# Which path starts near a ridge?

Two electronic states meet at a conical intersection. In a linear model of it, with chosen gradients, steepest-descent paths run down the lower surface. A *valley* is a straight downhill direction that attracts neighbouring paths; a *ridge* is a straight direction that repels them. Here $r$ is the distance from the intersection, $r_0$ its starting value, and $\delta\theta$ the angle from one valley.

**Task.** Cover panel (b). Of the two solid paths that start 60° off the valley, which begins near a ridge? Then uncover (b) and find the range of angles in which one constant exponent, $\kappa=0.875$, describes the decay to within 10%.

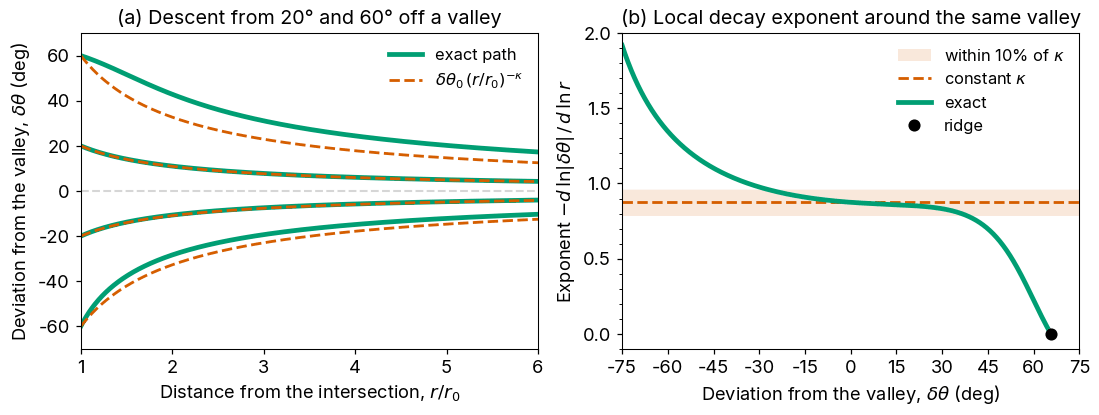

## Line of reasoning

On a ridge the sideways pull vanishes, so a path released close by turns slowly at first, then faster, and slows again as it nears the valley. Only the upper outer path has this shape: its fall steepens before it eases. The lower one climbs towards the valley, and its climb is steepest right at the start.

Panel (b) confirms the choice. Compare the heights of the solid curve at +60° and −60°: one lies far below the dashed line, the other far above it.

## Where the simple formula is good enough

The solid curve stays inside the band from about −27° to +38°. The range is lopsided because the surface is not symmetric about this valley. Both 20° starts lie inside it and move inwards, so the power law serves them all the way.

The upper 60° path enters the range later, yet in (a) it never rejoins its dashed partner. The exponent has become good, but the prefactor still carries the slow start. So restart the formula inside the range. At $r/r_0=2.5$ the path is at about 36°, which predicts for $r/r_0=6$

$$36^\circ\times(6/2.5)^{-0.875}\approx17^\circ .$$

Check this against the right-hand ends of the upper solid and dashed curves: which one does it hit?